# Methane: why does the stiffer stretch vibrate more slowly?

**Question:** I learned that a stiffer spring vibrates faster. But in this plot for methane, the stretch with the larger force constant has the lower wavenumber. How do I decide from the figure what causes this? And how heavy would the central atom have to be for the stiffer stretch to come out on top?

**Reply:** "Stiffer means faster" holds when the moving mass stays the same. Here it doesn't. In the $A_1$ stretch all four hydrogens move outwards together, their pulls on the carbon cancel, and the carbon stays put. In the $T_2$ stretch two bonds lengthen while two shorten. That shifts all the hydrogens towards one side, so the carbon must recoil towards the other.

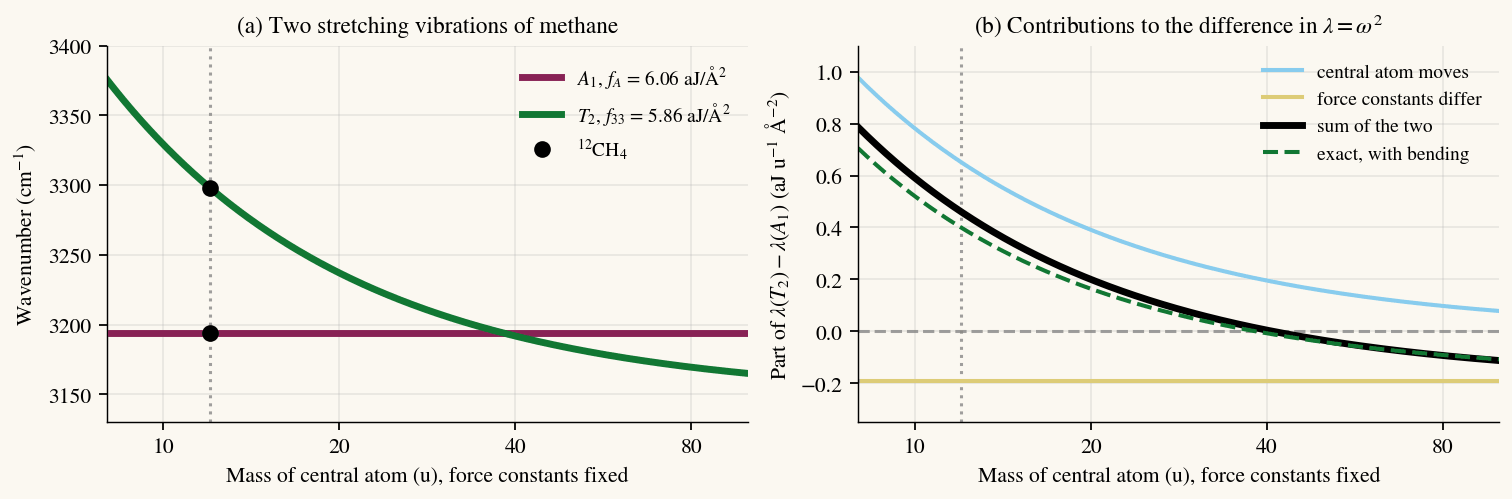

**The decision**

For a simple spring, $\omega^2 = k/m$, so it is easiest to compare squared frequencies, $\lambda=\omega^2$. Leaving bending aside, the difference between the two stretches has two parts:

$$\lambda(T_2)-\lambda(A_1)\approx \frac{4f_{33}}{3m}+\frac{f_{33}-f_A}{m_\mathrm{H}}$$

Here $m$ is the mass of the central atom, $m_\mathrm{H}$ that of hydrogen, and $f_A$ and $f_{33}$ are the force constants of the $A_1$ and $T_2$ stretches. The first part is the recoil (light blue in panel b). The second is the stiffness difference (yellow), and it is negative because $T_2$ is the softer stretch.

Go to the dotted line, which marks carbon-12. Compare how far blue lies above zero with how far yellow lies below it. Blue wins by more than a factor of three. So your spring rule is at work in methane, pulling $T_2$ down, but the recoil pushes it up harder.

**The number**

Yellow is flat at about $-0.19$. Blue falls as $1/m$, so one reading gives you the whole curve: at 20 u it stands at about 0.39. The two cancel when blue has dropped to 0.19:

$$m\approx 20\ \text{u}\times\frac{0.39}{0.19}\approx 41\ \text{u}$$

Now find the crossing of the green and dark red curves in panel (a). It lies slightly to the left of this estimate. The full calculation lets the $T_2$ stretch mix with bending, which the two-part sum ignores. You can see the same shift in panel (b), where the dashed curve reaches zero before the black one.

**How far to trust each answer**

The force constants come from a quantum-chemical calculation (Hartree–Fock, harmonic vibrations) that leaves out electron correlation, so these are not measured wavenumbers. The crossing depends on the small difference between two large force constants, and that makes it fragile. Including correlation approximately, by a method called MP2, shrinks the difference to about a third. Yellow would then lie much closer to zero, and the crossing would move to roughly three times the mass, beyond the right edge of the plot.

The decision for methane survives this change: a smaller stiffness difference leaves the recoil with even less to overcome. So take "recoil wins at carbon" as the firm result, and "about 40 u" as the answer for this one set of force constants.

Also, don't read 28 u as silane. Swapping carbon for silicon changes the bonds, while the plot keeps methane's force constants throughout. A swap you *can* read off is carbon-13, because isotopes share the same force constants. Move one unit to the right of the dotted line in panel (a): the green curve drops by roughly 10 cm⁻¹, and the dark red one doesn't move at all. That gives you a way to tell the two stretches apart without knowing either force constant: change the carbon isotope and see which one responds.